Parabolic diffusion-limited growth and dissolution of a spherical oxide precipitate in silicon

STATEMENT

An isolated spherical oxide precipitate has radius r₀ at time t = 0 and radius r at time t. Oxygen moves through the surrounding silicon by diffusion. In the quasi-steady limit defined below,

r² = r₀² + 2D(C_O − C_i)t/(C_p − C_i).   (1)

D is the diffusion coefficient of interstitial oxygen in silicon. C_O is the interstitial oxygen concentration far from the precipitate, C_i is the concentration in the silicon at the interface, and C_p is the concentration of oxygen inside the oxide. All three concentrations count oxygen atoms per unit volume.

The sign of C_O − C_i decides the direction. If C_O exceeds C_i, oxygen flows inwards and the precipitate grows. If C_i exceeds C_O, oxygen flows outwards and the precipitate dissolves. For dissolution it is convenient to write

Δ = C_i − C_O,   ε = Δ/(C_p − C_i),

so that Δ and ε are positive and equation (1) becomes

r² = r₀² − 2εDt,   0 ≤ t ≤ t_d,   t_d = r₀²/(2εD).   (2)

The time t_d is the lifetime of the precipitate. It is proportional to the square of the initial radius.

PREMISES AND CONVENTIONS

The distance from the centre of the precipitate is R, and C(R, t) is the interstitial oxygen concentration in the silicon, R > r(t). The following premises hold throughout.

(a) The precipitate is a sphere in unlimited silicon. At t = 0 the concentration is C_O everywhere outside it.

(b) Oxygen obeys Fick's laws with a constant D. No source or sink other than the precipitate is present.

(c) The concentration at the interface is C_i at all times t > 0, independent of the radius. The interface reaction therefore sets no further resistance.

(d) The oxide has the uniform and constant concentration C_p, which is larger than both C_i and C_O.

(e) The silicon outside the precipitate is at rest. The interface moves through it, and any difference in volume between oxide and silicon is accommodated without a radial flow of the silicon.

(f) The quasi-steady limit is |ε| → 0 at a fixed value of the scaled time

s = 2|ε|Dt/r₀².

For dissolution, s = t/t_d, and s runs from 0 to 1. The limit thus follows the precipitate through its whole life.

THE INTERFACE BALANCE

Both derivations start from the conservation of oxygen at the moving interface. Let the radius change by dr in the time dt. A shell of volume 4πr² dr then changes from silicon with concentration C_i to oxide with concentration C_p. This takes up (C_p − C_i)4πr² dr oxygen atoms.

These atoms arrive from the silicon. By Fick's first law the flux density towards the centre is D ∂C/∂R, taken at R = r, so the number that arrives is 4πr² D(∂C/∂R) dt. Equating the two numbers gives

(C_p − C_i) dr/dt = D ∂C/∂R at R = r.   (3)

For dissolution both sides are negative: the concentration falls outwards, and the radius shrinks. What remains is to find the gradient, or to avoid the need for it. Derivation A does the first, and derivation B does the second.

DERIVATION A: THE STEADY FIELD AROUND THE SPHERE

Step 1. Remove the time derivative. In spherical symmetry Fick's second law reads

∂C/∂t = D[∂²C/∂R² + (2/R) ∂C/∂R].

Measure distance in units of r₀, with ρ = R/r₀, and time by s. Since ∂/∂t = (2|ε|D/r₀²) ∂/∂s, the equation becomes

2|ε| ∂C/∂s = ∂²C/∂ρ² + (2/ρ) ∂C/∂ρ.

Let |ε| tend to zero at fixed ρ and s. For a field that varies smoothly with s, the left side vanishes. In the original variable what is left is

∂/∂R (R² ∂C/∂R) = 0.   (4)

Time now enters through the position of the interface alone.

Step 2. Solve for the field. One integration of equation (4) gives R² ∂C/∂R = −b, and a second gives C = a + b/R, where a and b do not depend on R. The condition C → C_O far away requires a = C_O. The condition C = C_i at R = r requires b = (C_i − C_O)r. Therefore

C(R, t) = C_O + (C_i − C_O) r/R.   (5)

Step 3. Find the gradient and the current. Differentiation of equation (5) gives

∂C/∂R = −(C_i − C_O) r/R²,

and at the interface this equals (C_O − C_i)/r. The outward oxygen current through a sphere of radius R is

J = −4πR² D ∂C/∂R = 4πDr(C_i − C_O).   (6)

It is the same for every R, as a steady field demands. It is proportional to the radius of the precipitate, not to its area, because the gradient at the interface varies as 1/r.

Step 4. Move the interface. Insert the gradient into equation (3) and multiply by r:

r dr/dt = D(C_O − C_i)/(C_p − C_i).   (7)

The right side is constant by premises (b), (c) and (d). The left side is half the time derivative of r². Integration from 0 to t, with r = r₀ at the start, gives

r² − r₀² = 2D(C_O − C_i)t/(C_p − C_i),

which is equation (1). No step has used the sign of C_O − C_i, so the derivation covers growth and dissolution alike.

DERIVATION B: AN INTEGRAL IDENTITY AND A BOUND

This route keeps the time derivative in the diffusion equation. It never computes the gradient at the interface. It obtains an identity for r², and then bounds the one term that is not known in closed form.

Step 1. Reduce the problem to one dimension. Define

f(R, t) = R[C(R, t) − C_O].

The spherical Laplacian of C − C_O is (1/R) ∂²f/∂R². Fick's second law thus becomes

∂f/∂t = D ∂²f/∂R²,   R > r(t).   (8)

The initial condition is f = 0. The condition at the interface is f = rΔ, with Δ = C_i − C_O of either sign. Far away, f and its derivative vanish.

Step 2. Take the integral of f. Let

M(t) = ∫ f dR, from R = r(t) to infinity.

The lower limit moves, so differentiation gives two terms:

dM/dt = −f(r, t) dr/dt + ∫ (∂f/∂t) dR.

The first term is −rΔ dr/dt. By equation (8) the second is −D ∂f/∂R, taken at R = r. The product rule gives there

∂f/∂R = Δ + r ∂C/∂R,

and the interface balance (3) replaces Dr ∂C/∂R by (C_p − C_i) r dr/dt. Collecting terms,

dM/dt = −DΔ − (C_p − C_i + Δ) r dr/dt.

Since C_p − C_i + Δ = C_p − C_O, this is

(C_p − C_O) r dr/dt = −DΔ − dM/dt.

The unknown gradient has dropped out. Integrate from 0 to t and use M(0) = 0:

r² = r₀² − 2DΔt/(C_p − C_O) − 2M(t)/(C_p − C_O).   (9)

Equation (9) follows from premises (a) to (e) without any limit. It holds as long as the precipitate exists.

Step 3. Bound M for dissolution. Now Δ > 0. By the maximum principle for the diffusion equation, applied to bounded solutions, C lies between its initial value C_O and its interface value C_i. The concentration is therefore highest at the interface, the gradient there is not positive, and by equation (3) the radius never increases. Hence r ≤ r₀.

The same principle applied to f, whose interface value is rΔ ≤ r₀Δ, gives 0 ≤ f ≤ r₀Δ. For R ≥ r₀ a sharper bound is available. The function

g(R, t) = r₀Δ erfc[(R − r₀)/(2√(Dt))]

satisfies equation (8), starts from zero for R > r₀, and equals r₀Δ at R = r₀, where f is no larger. Comparison gives f ≤ g for all R ≥ r₀. The integral of g from r₀ to infinity is 2r₀Δ√(Dt/π).

The remaining interval, from r to r₀, has a length of at most r₀ and contributes at most r₀²Δ. Together,

0 ≤ M ≤ r₀Δ[r₀ + 2√(Dt/π)].   (10)

Step 4. Take the limit for dissolution. Divide equation (9) by r₀² and use C_p − C_O = (1 + ε)(C_p − C_i):

(r/r₀)² = 1 − s/(1 + ε) − m,   m = 2M/[(C_p − C_O)r₀²].   (11)

At fixed s, Dt = r₀²s/(2ε), and the bound (10) becomes

0 ≤ m ≤ B,   B = [2ε/(1 + ε)][1 + √(2s/(πε))].   (12)

As ε tends to zero, B vanishes in proportion to √ε for s > 0. At any fixed s below 1 the right side of equation (11) is then positive for small enough ε, so the precipitate has not yet disappeared, and

(r/r₀)² → 1 − s.

This is equation (2), and hence equation (1) for C_i > C_O.

The bound also yields the error at finite ε. The difference between the full value of (r/r₀)² and 1 − s is sε/(1 + ε) − m. For s ≤ 1 both terms in this difference lie between 0 and B. While the precipitate exists, therefore,

|(r/r₀)² − (1 − s)| ≤ B.   (13)

Moreover, equation (11) with m ≥ 0 would make (r/r₀)² negative for s > 1 + ε. The precipitate is therefore gone no later than the time (1 + ε)t_d.

Step 5. Take the limit for growth. Write δ = C_O − C_i > 0 and κ = δ/(C_p − C_O). The concentration is now lowest at the interface, and the radius never decreases. Up to time t the interface value of −f is at most r(t)δ. Comparison on R ≥ r(t) with the corresponding complementary error function gives

0 ≤ −M ≤ 2rδ√(Dt/π).

Put q = 2κDt/r₀² and x = r/r₀, with r₀ > 0. Equation (9) then leads to

0 ≤ x² − 1 − q ≤ x√(8κq/π).

As κ tends to zero at fixed q, x stays bounded and the right side vanishes, so x² → 1 + q. The ratio κ/|ε| equals (C_p − C_i)/(C_p − C_O) = 1/(1 − |ε|), which tends to 1. Thus q and s agree in the limit, and x² → 1 + s. This is equation (1) for C_O > C_i.

WHAT EACH ROUTE ASSUMES

Shared by both. Premises (a) to (e) and the interface balance (3) enter both derivations. A radius-dependent C_i would make the right side of equation (7) vary with r, and it would make Δ in equation (9) vary with time. In either case the straight line of r² against t would no longer follow.

Route A. This route assumes that the time derivative may be dropped before the field is known, and that the steady field keeps the value C_O at infinity. It imposes equation (5) from the first instant, although the initial profile in premise (a) is uniform. The initial profile enters through its far value alone. In return, the route supplies the field (5) and the current (6), and it treats both signs of C_O − C_i in one calculation.

Route B. This route assumes that the full moving-boundary problem has a bounded solution, smooth enough for the differentiation of M and decaying far from the precipitate. It uses the uniform initial profile explicitly, through M(0) = 0 and the comparison functions. It does not assume a steady field. The smallness of |ε| enters at the last step, where the contribution of M is shown to vanish. In return, the route supplies the error bound (13), but not the current at each instant.

The two routes differ in the denominator that they first produce. Route A gives C_p − C_i, and route B gives C_p − C_O. Their ratio is 1 + ε for dissolution, which tends to 1, so the difference disappears in the limit in which equation (1) is stated.

CONSEQUENCES FOR DISSOLUTION

Rate. Equation (7) gives −dr/dt = εD/r. The interface retreats faster as the precipitate becomes smaller. The radius has fallen to half its initial value at t = (3/4)t_d, and the last quarter of the lifetime removes the other half.

Volume. The remaining volume fraction is (1 − t/t_d)^(3/2). Half of the volume has gone when t/t_d = 1 − 2^(−2/3), which is 0.370.

Two sizes. Let two precipitates, each isolated in the sense of premise (a), have the same D, C_O, C_i and C_p. Equation (2) subtracts the same amount from both squared radii, so the difference of the squares stays constant while both exist. The ratio of their radii therefore moves away from 1.

Oxygen budget. With equation (7), the integral of the current (6) over the lifetime is

∫ J dt = 4π(C_p − C_i) ∫ r² dr = (4/3)πr₀³(C_p − C_i),

where the last integral runs from 0 to r₀. The oxygen released equals the content of the original oxide less the oxygen retained by the silicon, at concentration C_i, that takes its place.

WORKED EXAMPLE AT 1250 °C

Consider a model silicon crystal held at 1250 °C. The following parameters are assumed, and the results belong to this model:

D = 5 × 10⁻¹⁰ cm²/s
C_i = 9 × 10¹⁷ cm⁻³
C_O = 7 × 10¹⁷ cm⁻³
C_p = 4.5 × 10²² cm⁻³
r₀ = 50 nm

Here C_i exceeds C_O, so the precipitate dissolves. The driving ratio is

ε = (C_i − C_O)/(C_p − C_i) = 4.44 × 10⁻⁶,

and the lifetime from equation (2) is

t_d = r₀²/(2εD) = 5620 s.

The radius follows from r = √(r₀² − 2εDt):

after 1800 s: r = 41.2 nm
after 3600 s: r = 30.0 nm
after 5400 s: r = 10.0 nm

The three times are equally spaced, and the radius falls by more in each successive interval.

The bound (12) tests the quasi-steady limit within the same model. At 5400 s it gives B = 0.00331. By equation (13) the full moving-boundary solution then has a radius between 9.58 nm and 10.4 nm, an interval that contains the quasi-steady value.

A precipitate of twice the initial radius, with all other parameters unchanged, has four times the lifetime, 2.25 × 10⁴ s. If instead C_O were raised above C_i by the present difference Δ, the sign in equation (2) would reverse. After the time t_d the radius would then be √2 r₀, or 70.7 nm.

The time t runs from 0 to 5400 s in the plot of the radius r from equation (1), drawn for five values of C_O with r₀ = 50 nm, D = 5 × 10⁻¹⁰ cm²/s, C_i = 9 × 10¹⁷ cm⁻³ and C_p = 4.5 × 10²² cm⁻³ held fixed. For C_O below C_i the precipitate shrinks ever faster, and for C_O above C_i it grows ever more slowly. At C_O = C_i the radius stays constant.

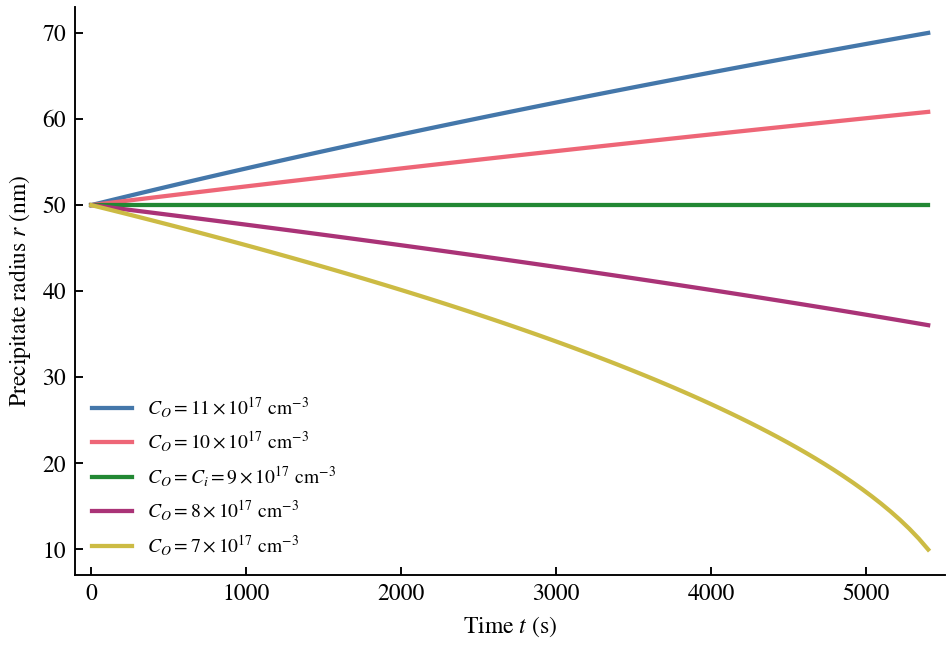

